# The Landé formula for penetrating orbits and the $Z^2$ law

The fine-structure interval of a penetrating valence orbit is set by two regions of the atom. The neighbourhood of the nucleus supplies the spin–orbit force, and the outer region fixes the normalisation of the wave function. The notes below treat each region and then join the two.

## Conventions and premises

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in Bohr radii $a_0$, energies are in hartree $E_h$, and the speed of light is $1/\alpha$. Energies are measured from the ionisation limit. A prime means $d/dr$, the nuclear charge is $Z$, and $\lambda=l+\tfrac12$.

**P1. One electron.** An electron with $l\ge1$ moves outside closed shells in a local, energy-independent central potential $V(r)$. Its radial function $u(r)$, which is $r$ times the radial part of the wave function, obeys

$$-\tfrac12u''+\left[V+\frac{l(l+1)}{2r^2}\right]u=Eu,\qquad \int_0^\infty u^2\,dr=1. \tag{1}$$

**P2. First order in $\alpha^2$.** We take $(\alpha Z)^2\ll1$ and treat as a first-order perturbation the spin–orbit operator of the two-component reduction of the Dirac equation,

$$H_{so}=\frac{\alpha^2}{2}\,\frac{V'}{r}\;\mathbf L\cdot\mathbf S .$$

**P3. Outer region.** Beyond a core radius $r_c$ the potential is $V=-Z_a/r$. With $N_c$ core electrons, $Z_a=Z-N_c$, so that $Z_a=1$ for a neutral atom. The outer turning point lies in this region.

**P4. Inner region.** Within a radius $r_i\le r_c$ the potential is $V=-Z_i/r+V_0$, with constants $Z_i$ and $V_0$. The mean value of $V'/r$ is taken to come from this region: it is evaluated with the inner potential and the inner solution, both continued to infinity.

**P5. Penetration.** The inner region contains a matching interval in which

$$\frac{\lambda^2}{Z_i}\ll r\ll\frac{Z_i}{|E-V_0|}.$$

**P6. Semiclassical motion.** There is a single classically allowed interval. From the matching interval outwards the WKB solution holds, with the Langer replacement $l(l+1)\to\lambda^2$ and the linear-turning-point connection formulas. In the normalisation integral its squared sine is replaced by the mean value $\tfrac12$.

## 1. Which radial integral the interval measures

Squaring $\mathbf J=\mathbf L+\mathbf S$ gives

$$\mathbf L\cdot\mathbf S=\tfrac12\left[j(j+1)-l(l+1)-\tfrac34\right].$$

This equals $l/2$ for $j=l+\tfrac12$ and $-(l+1)/2$ for $j=l-\tfrac12$. The two values differ by $\lambda$. The other corrections of order $\alpha^2$, the mass–velocity and Darwin terms, contain no spin and shift both levels equally. The interval is therefore

$$\Delta E\equiv E_{j=l+1/2}-E_{j=l-1/2}=\frac{\alpha^2}{2}\,\lambda\left\langle\frac{V'}{r}\right\rangle=\frac{\alpha^2}{2}\,\lambda\,Z_i\,\langle r^{-3}\rangle , \tag{2}$$

where the last step uses P4.

The constant $V_0$ has disappeared on differentiation. The charge in Eq. (2) is thus the one that sets the force, $r^2V'=Z_i$, and it differs from the one read off the potential, $-rV=Z_i-V_0r$. This is the first of two factors $Z_i$. The second has to come from $\langle r^{-3}\rangle$, which requires both the shape and the amplitude of $u$ near the nucleus.

## 2. Why the amplitude is a level spacing

By P6, between the turning points $r_-$ and $r_+$,

$$u=\frac{A}{\sqrt p}\,\sin\left(\int_{r_-}^{r}p\,dr+\frac\pi4\right),\qquad p=\sqrt{2(E-V)-\frac{\lambda^2}{r^2}} . \tag{3}$$

One constant $A$ serves for the whole interval, inside the core and outside it. A state with $n_r$ radial nodes has the principal quantum number $n=n_r+l+1$, and the Bohr–Sommerfeld condition reads

$$\int_{r_-}^{r_+}p\,dr=\pi\left(n_r+\tfrac12\right)=\pi(n-\lambda). \tag{4}$$

The left side is defined for energies between the eigenvalues as well. Equation (4) therefore defines a continuous function $n(E)$, and this gives the derivative $dE/dn$ its meaning.

Differentiate Eq. (4) with respect to $E$. The moving limits contribute nothing, because $p$ vanishes at both. Since $\partial p/\partial E=1/p$,

$$\int_{r_-}^{r_+}\frac{dr}{p}=\pi\,\frac{dn}{dE}.$$

The same integral appears in the normalisation of Eq. (3), which is $1=\tfrac12A^2\int dr/p$. Eliminating it gives

$$A^2=\frac2\pi\,\frac{dE}{dn}. \tag{5}$$

No particular form of $V$ has been used. The classical radial period is $T=2\int dr/p=2\pi\,dn/dE$, so Eq. (5) can also be written $A^2=4/T$. 

## 3. Where the outer charge enters

Define the effective quantum number $n^*$ by

$$E=-\frac{Z_a^2}{2n^{*2}} .$$

Consider a comparison orbit of the same energy in the potential $-Z_a/r$, continued down to the origin, with $n^*>\lambda$. Its turning points $a$ and $b$ are the zeros of $2Er^2+2Z_ar-\lambda^2$. Hence $a+b=2n^{*2}/Z_a$ and $ab=\lambda^2n^{*2}/Z_a^2$, and its action is

$$\frac{Z_a}{n^*}\int_a^b\frac{\sqrt{(r-a)(b-r)}}{r}\,dr=\frac{\pi Z_a}{n^*}\left(\frac{a+b}{2}-\sqrt{ab}\right)=\pi(n^*-\lambda).$$

Call the excess of the true action over this one $\pi\delta$. By P3 the two integrands coincide beyond $r_c$, so the quantum defect $\delta$ is accumulated inside the core. Equation (4) becomes $n^*=n-\delta$, and the chain rule gives

$$\frac{dE}{dn}=\frac{Z_a^2}{n^{*3}}\,\frac{dn^*}{dn}=\frac{Z_a^2}{n^{*3}}\left(1-\frac{d\delta}{dn}\right). \tag{6}$$

The bracket has a mechanical meaning. The comparison orbit has the period $T_a=2\pi\,dn^*/dE=2\pi n^{*3}/Z_a^2$, so that $dn^*/dn=T_a/T$. Setting the bracket equal to one is a further premise, namely that the core leaves the period unchanged:

**P7. Constant defect.** Along the series of given $l$, $d\delta/dn=0$.

P7 restricts the slope of $\delta$ and places no condition on its size.

## 4. Why the inner shape does not depend on the level

In the inner region Eq. (1) reads

$$u''+\left[2(E-V_0)+\frac{2Z_i}{r}-\frac{l(l+1)}{r^2}\right]u=0 .$$

By the upper bound in P5, the first term in the bracket is small against the second in the matching interval, and still smaller nearer the nucleus. We drop it, and with it all reference to the energy. Now put

$$x=\sqrt{8Z_ir},\qquad u=\sqrt r\;w(x),\qquad \nu=2l+1=2\lambda .$$

With $D=r\,d/dr=\tfrac12x\,d/dx$ one has $r^2u''=D(D-1)u=\sqrt r\,(D^2-\tfrac14)w$. Also $2Z_ir=x^2/4$ and $l(l+1)+\tfrac14=\nu^2/4$. Multiplying the equation by $4r^{3/2}$ turns it into Bessel's equation,

$$x\frac{d}{dx}\left(x\frac{dw}{dx}\right)+(x^2-\nu^2)\,w=0 .$$

The Bessel function of the second kind gives $u\propto r^{-l}$ at the origin, which is not square integrable for $l\ge1$. What remains is

$$u=C\sqrt r\;J_{2l+1}\!\left(\sqrt{8Z_ir}\right). \tag{7}$$

The inner shape is fixed by $l$ and by the length $1/Z_i$. All dependence on $n^*$ and $Z_a$ resides in the constant $C$.

## 5. Why one constant suffices for the matching

Two solutions must agree in phase as well as in amplitude, and Eq. (7) has a single free constant. The phase therefore needs a check.

In the matching interval the momentum of Eq. (3) is $p=\sqrt{x^2-\nu^2}/(2r)$, and the inner turning point is at $x=\nu$. Since $dr/r=2\,dx/x$, the phase integral is

$$\Phi=\int_{r_-}^rp\,dr=\int_\nu^x\frac{\sqrt{x^2-\nu^2}}{x}\,dx=\sqrt{x^2-\nu^2}-\nu\arccos\frac\nu x .$$

The lower bound in P5 means $x\gg\nu$. There Debye's asymptotic form of the Bessel function applies:

$$J_\nu(x)\simeq\sqrt{\frac2\pi}\;\frac{\sin(\Phi+\pi/4)}{(x^2-\nu^2)^{1/4}} .$$

It contains the same $\Phi$, because the Langer term $\lambda^2$ equals $\nu^2/4$. Substituting $\sqrt{x^2-\nu^2}=2pr$ in Eq. (7) gives

$$u\simeq\frac{C}{\sqrt{\pi p}}\,\sin\left(\Phi+\frac\pi4\right).$$

This is Eq. (3) with $A=C/\sqrt\pi$. Equation (5) then yields

$$C^2=2\,\frac{dE}{dn}. \tag{8}$$

The charge $Z_i$ has cancelled from this relation. The potential between $r_i$ and $r_c$ need not be known in detail, since it enters through $E(n)$.

## 6. The radial integral and where it accumulates

From $r=x^2/(8Z_i)$ follows $dr/r^2=16Z_i\,dx/x^3$. With Eq. (7) and P4,

$$\langle r^{-3}\rangle=C^2\int_0^\infty\frac{J_\nu^2}{r^2}\,dr=16Z_iC^2\int_0^\infty\frac{J_\nu^2(x)}{x^3}\,dx .$$

Near the origin the last integrand behaves as $x^{4l-1}$, so the integral converges for $l\ge1$. The Weber–Schafheitlin formula, valid here for $\nu>1$, gives

$$\int_0^\infty\frac{J_\nu^2(x)}{x^3}\,dx=\frac{\Gamma(\nu-1)}{4\,\Gamma(\nu+2)}=\frac{1}{4\nu(\nu^2-1)}=\frac{1}{32\,l\lambda(l+1)} .$$

Together with Eq. (8),

$$\langle r^{-3}\rangle=\frac{Z_i}{l\lambda(l+1)}\,\frac{dE}{dn}. \tag{9}$$

The amount added by continuing the inner solution to infinity can be computed. For large $x$ the function $J_\nu^2$ oscillates about the mean $1/(\pi x)$. The part of the integral beyond a large $X$ is therefore $1/(3\pi X^3)$ to leading order, and its share of the whole is

$$\frac{4\nu(\nu^2-1)}{3\pi X^3}.$$

With $X=\sqrt{8Z_ir_i}$ this share falls as $(Z_ir_i)^{-3/2}$.

## 7. The Landé formula

Insert Eq. (9) in Eq. (2). The factor $\lambda$ cancels:

$$\Delta E=\frac{\alpha^2Z_i^2}{2l(l+1)}\,\frac{dE}{dn}=\frac{\alpha^2Z_a^2Z_i^2}{2n^{*3}\,l(l+1)}\left(1-\frac{d\delta}{dn}\right). \tag{10}$$

This holds under P1–P6. Adding P7 and restoring the energy unit gives the Landé formula,

$$\boxed{\;\Delta E=\frac{\alpha^2Z_a^2Z_i^2}{2n^{*3}\,l(l+1)}\;E_h\;} \tag{11}$$

The interval is positive, so the level $j=l+\tfrac12$ lies higher.

Without a core, $Z_i=Z_a=Z$ and $n^*=n$. The Dirac energy for a point charge has the term of order $\alpha^2$

$$-\frac{\alpha^2Z^4}{2n^3}\left(\frac1{j+\frac12}-\frac3{4n}\right).$$

Its difference between $j=l+\tfrac12$ and $j=l-\tfrac12$ is $\alpha^2Z^4/[2n^3l(l+1)]$, in agreement with Eq. (11). The hydrogenic $Z^4$ thus consists of two powers from the inner region and two from the level spacing.

## 8. Whether the inner energy had to be dropped

Note 4 discarded $E-V_0$. Suppose instead that $E-V_0=-Z_i^2/(2n_i^2)$, with an integer $n_i>l$. The inner solution is then a multiple of a normalised hydrogenic function of charge $Z_i$, whose mean values we mark with the subscript $i$. Two identities determine them.

First, multiply the hydrogenic radial equation by $u'$ and integrate by parts. The boundary terms vanish for $l\ge1$, and the mean radial force is zero:

$$Z_i\langle r^{-2}\rangle_i=l(l+1)\langle r^{-3}\rangle_i .$$

Second, apply the Hellmann–Feynman theorem to the parameter $l$ at a fixed number of nodes. The derivative of the centrifugal term is $\lambda/r^2$, and $\partial n_i/\partial l=1$, so

$$\lambda\langle r^{-2}\rangle_i=\frac{Z_i^2}{n_i^3},\qquad\text{hence}\qquad\langle r^{-3}\rangle_i=\frac{Z_i}{l\lambda(l+1)}\,\frac{Z_i^2}{n_i^3}.$$

Let the WKB form hold in some part of the inner region. Equation (5) applies to both functions. The hydrogenic one has the squared amplitude $(2/\pi)Z_i^2/n_i^3$, and the valence function has $(2/\pi)\,dE/dn$. The square of the multiple is the ratio of the two, and by P4

$$\langle r^{-3}\rangle=\frac{dE/dn}{Z_i^2/n_i^3}\,\langle r^{-3}\rangle_i .$$

The number $n_i$ cancels, and Eq. (9) is recovered. At these inner energies the result thus follows without the upper bound in P5.

## 9. What the $Z^2$ law requires

Write $Z_i=Z-s$. The matching does not determine the screening number $s$, which is a parameter of the potential in P4. For a neutral atom $Z_a=1$, and Eq. (11) becomes

$$\Delta E=\frac{\alpha^2(Z-s)^2}{2n^{*3}\,l(l+1)}\,E_h,\qquad\left(\frac{\partial\ln\Delta E}{\partial\ln Z}\right)_{n^*,\,s,\,l}=\frac{2Z}{Z-s}. \tag{12}$$

The interval grows as $Z^2$ among neutral atoms with the same $l$ and the same $n^*$, that is, the same binding energy, provided $s\ll Z$. P2 limits this range from above through $(\alpha Z)^2\ll1$.

The exponent can be traced directly. A fixed range $0<x<x_0$ of the inner solution has a radius proportional to $1/Z_i$, and within it $V'/r=Z_i/r^3$ scales as $Z_i^4$. Since $r\,dr=x^3dx/(32Z_i^2)$, Eqs. (7) and (8) give the probability of finding the electron there as

$$P(x_0)=\frac{1}{16Z_i^2}\,\frac{dE}{dn}\int_0^{x_0}x^3J_\nu^2(x)\,dx . \tag{13}$$

At a fixed level spacing, a coupling proportional to $Z_i^4$ acts with a probability proportional to $Z_i^{-2}$.

Along an isoelectronic sequence $N_c$ is fixed, and $Z_a=Z-N_c$ grows together with $Z_i$. At fixed $s$ and $l$, Eq. (11) gives

$$\frac{d\ln\Delta E}{d\ln Z}=\frac{2Z}{Z-s}+\frac{2Z}{Z-N_c}-3\,\frac{d\ln n^*}{d\ln Z}. \tag{14}$$

The second term is absent from Eq. (12), and it equals $2Z$ at the neutral end of the sequence. For $Z\gg N_c$, $Z\gg s$ and constant $n^*$ the slope approaches 4. The $Z^2$ law therefore does not describe such a sequence.

## 10. Illustration: the $3p$ doublet of Na, Mg⁺, Al²⁺ and Si³⁺

Apply Eqs. (7), (8) and (11) to four model ions with $N_c=10$, $n=3$ and $l=1$. This extrapolates them from the limit $x\gg\nu$ required by P5, since for $3p$ Eq. (4) bounds the phase of Note 5 by $\Phi\le3\pi/2$, which gives $x<3\nu$. Assume the screening number $s$ = 4 for all four, and assume the round quantum defects listed in the table. The results belong to this model. For $l=1$, Eq. (11) is

$$\Delta E=\frac{\alpha^2E_h}{4}\,\frac{Z_a^2Z_i^2}{n^{*3}},$$

with $\alpha^2E_h/4$ = 0.362 meV. The last column compares it with the interval $\Delta E_0$ of a non-penetrating $3p$ orbit, for which $Z_i=Z_a$ and $n^*=n$. The ratio is $\Delta E/\Delta E_0=(Z_i/Z_a)^2(n/n^*)^3$.

| Model ion | $Z$ | $Z_a$ | $Z_i$ | $\delta$ (assumed) | $n^*$ | $dE/dn$ ($E_h$) | $\Delta E$ (meV) | $\Delta E/hc$ (cm⁻¹) | $\Delta E/\Delta E_0$ |
|---|---|---|---|---|---|---|---|---|---|
| Na | 11 | 1 | 7 | 0.9 | 2.1 | 0.108 | 1.92 | 15.5 | 143 |
| Mg⁺ | 12 | 2 | 8 | 0.7 | 2.3 | 0.329 | 7.62 | 61.5 | 35.5 |
| Al²⁺ | 13 | 3 | 9 | 0.6 | 2.4 | 0.651 | 19.1 | 154 | 17.6 |
| Si³⁺ | 14 | 4 | 10 | 0.5 | 2.5 | 1.02 | 37.1 | 299 | 10.8 |

The enhancement by penetration decreases along the sequence, as $Z_i/Z_a$ and $n/n^*$ both move towards one.

The inner solution (7) has its first node at the first positive zero of $J_3$, $x$ = 6.38. In the Na model this is $r$ = 0.727 $a_0$. By Eq. (13) the lobe inside this node holds 0.47 % of the probability, yet by the integral of Note 6 it supplies 96.2 % of the interval.

The share of the interval accumulated inside a radius $r$ levels off close to one before the first node is reached, whereas the probability inside $r$ is still small there and resumes its rise beyond the node. The two curves are the integral of Note 6, divided by its full value, and Eq. (13), each taken up to $x=\sqrt{8Z_ir}$ for the Na model with $l=1$, $Z_i$ = 7 and $n^*$ = 2.1. The interval thus arises in a region that contributes almost nothing to the normalisation.

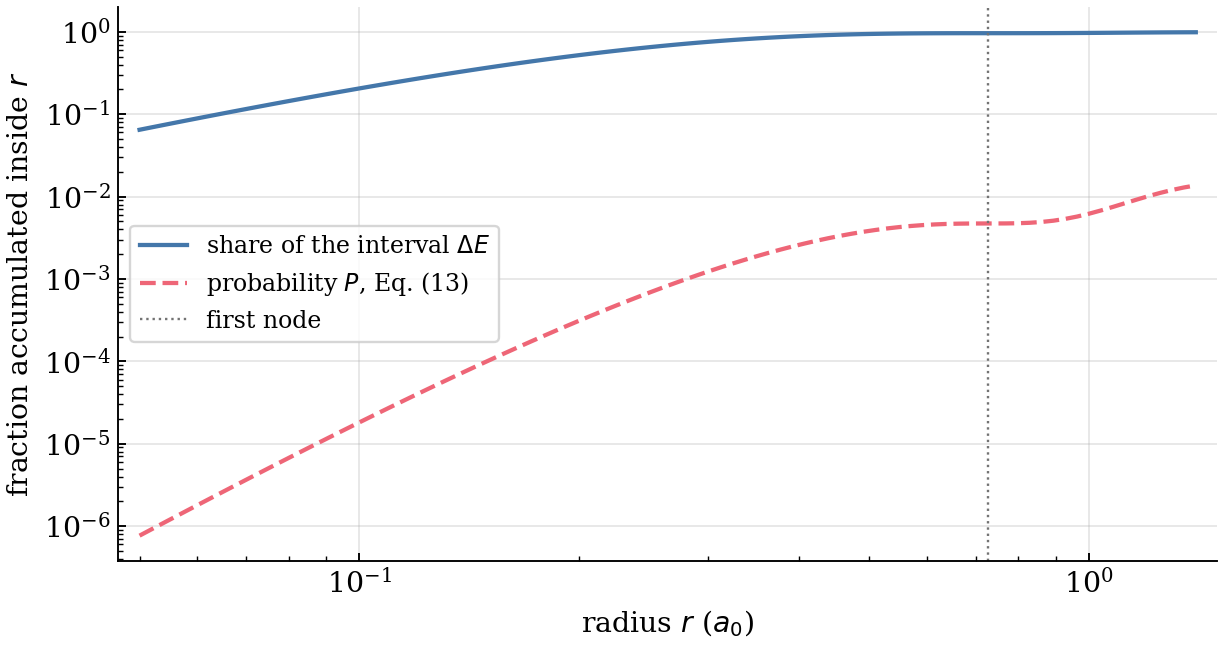

From the Na model to the Si³⁺ model the interval grows by a factor of 19.4. This is the product of 16 from $Z_a^2$, 2.04 from $Z_i^2$ and 0.593 from $n^{*-3}$. The factor from $Z_i^2$ is the whole change that Eq. (12) would give for neutral atoms of these two nuclear charges at equal $n^*$. The largest factor in the isoelectronic sequence comes from the outer charge, which shortens the radial period and so returns the electron to the nucleus more often.